# Activation energy of pair-mediated dopant diffusion

Dear colleague,

In the limit where the paired fraction of the dopant tends to zero, the Arrhenius slope of a dopant A that moves as a pair with a vacancy X joins three energies:

$$Q_A = E_f(X) + E_m(AX) - E_b(AX).$$

If self-diffusion runs through the same vacancy, the formation energy cancels in this limit from the difference of the two slopes:

$$Q_A - Q_{\rm self} = E_m(AX) - E_m(X) - E_b(AX).$$

The five problems below derive both relations and apply them to phosphorus in germanium.

**Conventions and premises.**

- The activation energy is $Q = -\,d\ln D/d\beta$, with $\beta = 1/(k_BT)$.
- All energies $E$ are enthalpies at fixed pressure and do not depend on temperature.
- The binding energy is positive for a bound pair: $E_b(AX) = E(A) + E(X) - E(AX)$.
- $E_m(AX)$ is the activation energy of long-range pair migration. It covers the full cycle of dopant-vacancy exchange and reorientation, because repeated exchange across one bond moves the dopant back and forth between two sites.
- Vacancies are in equilibrium with their sources and sinks, and pairs are in local equilibrium with vacancies and unpaired dopants.
- Dopants are dilute and do not interact with each other. X and AX each keep one charge state.
- Temperature and Fermi level are uniform in the sample. The Fermi level, measured from the valence band edge, is the same at all temperatures compared.

## Problem 1: How many vacancies are there?

A crystal of $N$ atoms contains $n$ vacancies. Each one costs the free energy $G_f = E_f(X) - TS_f$, where the removed atom goes to the surface and $S_f$ is constant. Find the equilibrium fraction $c_X$ of vacant lattice sites.

**Solution.** There are $N+n$ sites, so the vacancies can be placed in $\binom{N+n}{n}$ ways. With Stirling's formula for large $N$ and $n$, the free energy relative to the perfect crystal is

$$G(n) = nG_f - k_BT\left[(N+n)\ln(N+n) - N\ln N - n\ln n\right].$$

Its derivative is

$$\frac{dG}{dn} = G_f + k_BT\ln\frac{n}{N+n}.$$

Setting this to zero gives

$$c_X = \frac{n}{N+n} = e^{S_f/k_B}\,e^{-\beta E_f(X)}.$$

## Problem 2: What fraction of the dopant is paired?

A substitutional dopant has $z$ nearest-neighbour sites, of which at most one is vacant. Binding adds no vibrational entropy. Find the probability $p$ that the dopant belongs to a pair.

**Solution.** Give the unpaired dopant the statistical weight 1. Placing a vacancy on one chosen neighbour site costs $G_f - E_b(AX)$, so that configuration has the weight

$$e^{-\beta(G_f - E_b)} = c_X e^{\beta E_b}.$$

There are $z$ such configurations. The ratio of paired to unpaired dopants is therefore

$$r = \frac{C_{AX}}{C_A} = z\,c_X\,e^{\beta E_b(AX)},$$

and the paired fraction is

$$p = \frac{r}{1+r}.$$

Binding raises the pair population, which is why $E_b$ will enter the activation energy with a minus sign.

## Problem 3: What slope does the dopant profile give?

Unpaired dopants are immobile, and pairs diffuse with $D_{AX} = D_{AX}^0 e^{-\beta E_m(AX)}$, where $D_{AX}^0$ is constant. Find $D_A$ and $Q_A$.

**Solution.** Let $C$ be the total dopant concentration. The uniform Fermi level makes $p$ uniform and leaves no electric field to drive charged pairs. Since $C_{AX} = pC$, the dopant flux is

$$J = -D_{AX}\nabla C_{AX} = -pD_{AX}\nabla C.$$

Hence

$$D_A = \frac{r}{1+r}\,D_{AX}.$$

From Problems 1 and 2, $d\ln r/d\beta = -(E_f - E_b)$. Also,

$$\frac{d}{d\beta}\ln\frac{r}{1+r} = \frac{1}{1+r}\,\frac{d\ln r}{d\beta}.$$

The slope at any pair fraction is thus

$$Q_A = E_m(AX) + \frac{E_f(X) - E_b(AX)}{1+r}.$$

In the limit $r \to 0$, where few dopants are paired, this becomes

$$\boxed{Q_A = E_f(X) + E_m(AX) - E_b(AX)}$$

At finite $r$ the slope differs from the boxed value by $-p\,(E_f - E_b)$. Problem 5 evaluates this term.

## Problem 4: How does the slope compare with self-diffusion?

A vacancy exchanges with each of its $z$ neighbours at the rate $\omega = \omega_0 e^{-\beta E_m(X)}$ over the bond length $\ell$, on the diamond lattice. The correlation factor $f$ of a tagged host atom is constant. Find $Q_{\rm self}$ and $Q_A - Q_{\rm self}$ for $r \to 0$.

**Solution.** After a vacancy jump, the next jump vectors point with equal probability along the four bonds of the new site, and these four vectors sum to zero. Successive vacancy jumps are therefore uncorrelated, and

$$D_X = \tfrac16 z\omega\ell^2 = D_X^0e^{-\beta E_m(X)}.$$

A tagged host atom jumps when a neighbour site is vacant, at the mean rate $zc_X\omega$. Its diffusivity is

$$D_{\rm self} = \tfrac16 f z c_X\omega\ell^2 = f\,c_X D_X.$$

With $c_X$ from Problem 1,

$$Q_{\rm self} = E_f(X) + E_m(X).$$

For $r \to 0$ the ratio of the two diffusivities no longer contains $c_X$:

$$\frac{D_A}{D_{\rm self}} = \frac{z D_{AX}^0}{f D_X^0}\,e^{-\beta\left[E_m(AX) - E_m(X) - E_b(AX)\right]}.$$

Its slope is the difference sought:

$$\boxed{Q_A - Q_{\rm self} = E_m(AX) - E_m(X) - E_b(AX)}$$

Two consequences bear on your data.

1. Suppose the highest saddle on the way to separation is that of a free vacancy jump. The pair then dissociates over the barrier $E_{\rm diss} = E_b(AX) + E_m(X)$, and the difference reads $E_m(AX) - E_{\rm diss}$. The dopant has the smaller slope when its pair migrates over a lower barrier than it dissociates.
2. The two slopes and a known $E_m(X)$ determine the combination $E_m(AX) - E_b(AX)$. They do not separate its two terms, since equal shifts of both leave the slopes unchanged.

## Problem 5: Phosphorus-vacancy pairs in germanium

Apply the results between 600 °C and 850 °C. Take the model reaction $\mathrm{P}^+ + V^{2-} \rightleftharpoons (\mathrm{P}V)^-$ on the diamond lattice, with $z = 4$. The following parameters are assumed, so the numbers below belong to the model:

| Assumed parameter | Value |
|---|---|
| $E_f(V)$ | 2.4 eV |
| $E_m(V)$ | 0.7 eV |
| $E_m(\mathrm{P}V)$ | 1.0 eV |
| $E_b(\mathrm{P}V)$ | 0.5 eV |
| $S_f/k_B$ | 8 |
| $D^0_{\mathrm{P}V}$ | 0.001 cm²/s |
| $D^0_V$ | 0.001 cm²/s |
| $f$ | 0.5 |

(a) Find both activation energies and their difference. (b) Check the dilute-pair limit against the slope between the end temperatures. (c) Find what changes if the Fermi level is 0.05 eV higher at all temperatures.

**Solution.** (a) The boxed relations give

- $Q_{\rm P}$ = 2.90 eV,
- $Q_{\rm self}$ = 3.10 eV,
- $Q_{\rm P} - Q_{\rm self}$ = −0.200 eV.

The negative difference agrees with the barriers: the pair migrates over 1.0 eV, while $E_{\rm diss}$ is 1.20 eV.

(b) With $r$ kept in full in $D_{\rm P}$, the formulas of Problems 1 to 4 give:

| Temperature (°C) | $r$ | $D_{\rm P}$ (cm²/s) | $D_{\rm self}$ (cm²/s) | $D_{\rm P}/D_{\rm self}$ |
|---|---|---|---|---|
| 600 | 1.29 × 10⁻⁷ | 2.18 × 10⁻¹⁶ | 1.91 × 10⁻¹⁸ | 114 |
| 725 | 3.04 × 10⁻⁶ | 2.72 × 10⁻¹⁴ | 3.32 × 10⁻¹⁶ | 81.8 |
| 850 | 3.55 × 10⁻⁵ | 1.16 × 10⁻¹² | 1.83 × 10⁻¹⁴ | 63.2 |

The slope between the end temperatures $T_1$ and $T_2$ is

$$Q_{12} = k_B\,\frac{\ln\left[D_{\rm P}(T_2)/D_{\rm P}(T_1)\right]}{1/T_1 - 1/T_2},$$

which evaluates to 2.900 eV. At 850 °C, the hottest point and the one with the largest $r$, finite pairing lowers the local slope by 0.068 meV. The dilute-pair limit therefore serves for this model over the whole interval.

The plot below shows the local slope $Q_{\rm P}$ from Problem 3 against $r$, with $E_f(V)$ = 2.4 eV, $E_m(\mathrm{P}V)$ = 1.0 eV and $E_b(\mathrm{P}V)$ = 0.5 eV held fixed. At the largest $r$ in the table the slope still lies on the dilute-pair limit. It falls around $r = 1$ and approaches the pair migration energy alone when nearly all dopants are paired.

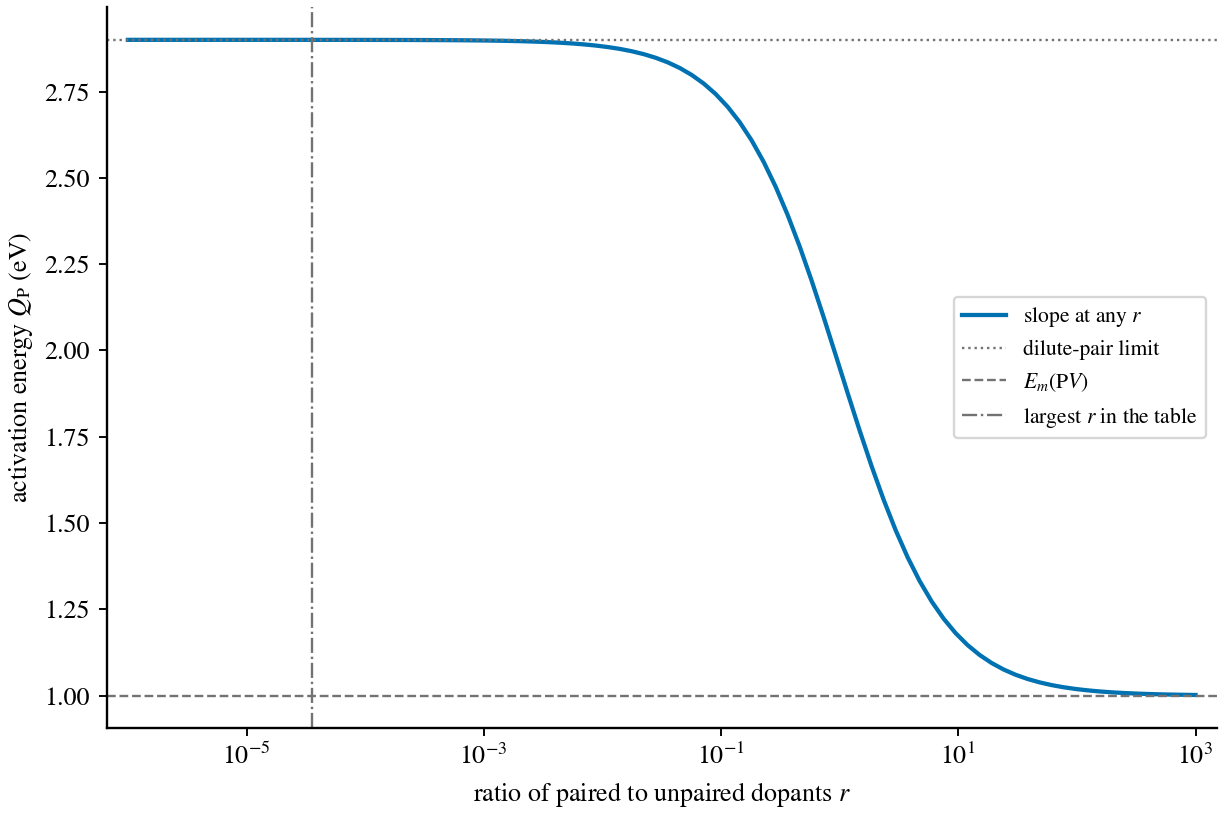

The ratio $D_{\rm P}/D_{\rm self}$ falls on heating, as the negative difference of the slopes requires.

(c) The doubly negative vacancy takes two electrons from the Fermi level. Raising that level by $\delta$ lowers $E_f(V)$ by $2\delta$. The pairing reaction exchanges no electrons with the reservoir, so $E_b$ stays the same; the migration energies at fixed charge state also stay the same. Both slopes drop by $2\delta$:

- $Q_{\rm P}$ becomes 2.80 eV,
- $Q_{\rm self}$ becomes 3 eV.

Their difference remains −0.200 eV. If you compare a phosphorus slope with a self-diffusion slope, take both at the same Fermi level; otherwise a term $2\delta$ from the vacancy charge enters the difference and can be mistaken for binding or migration energy.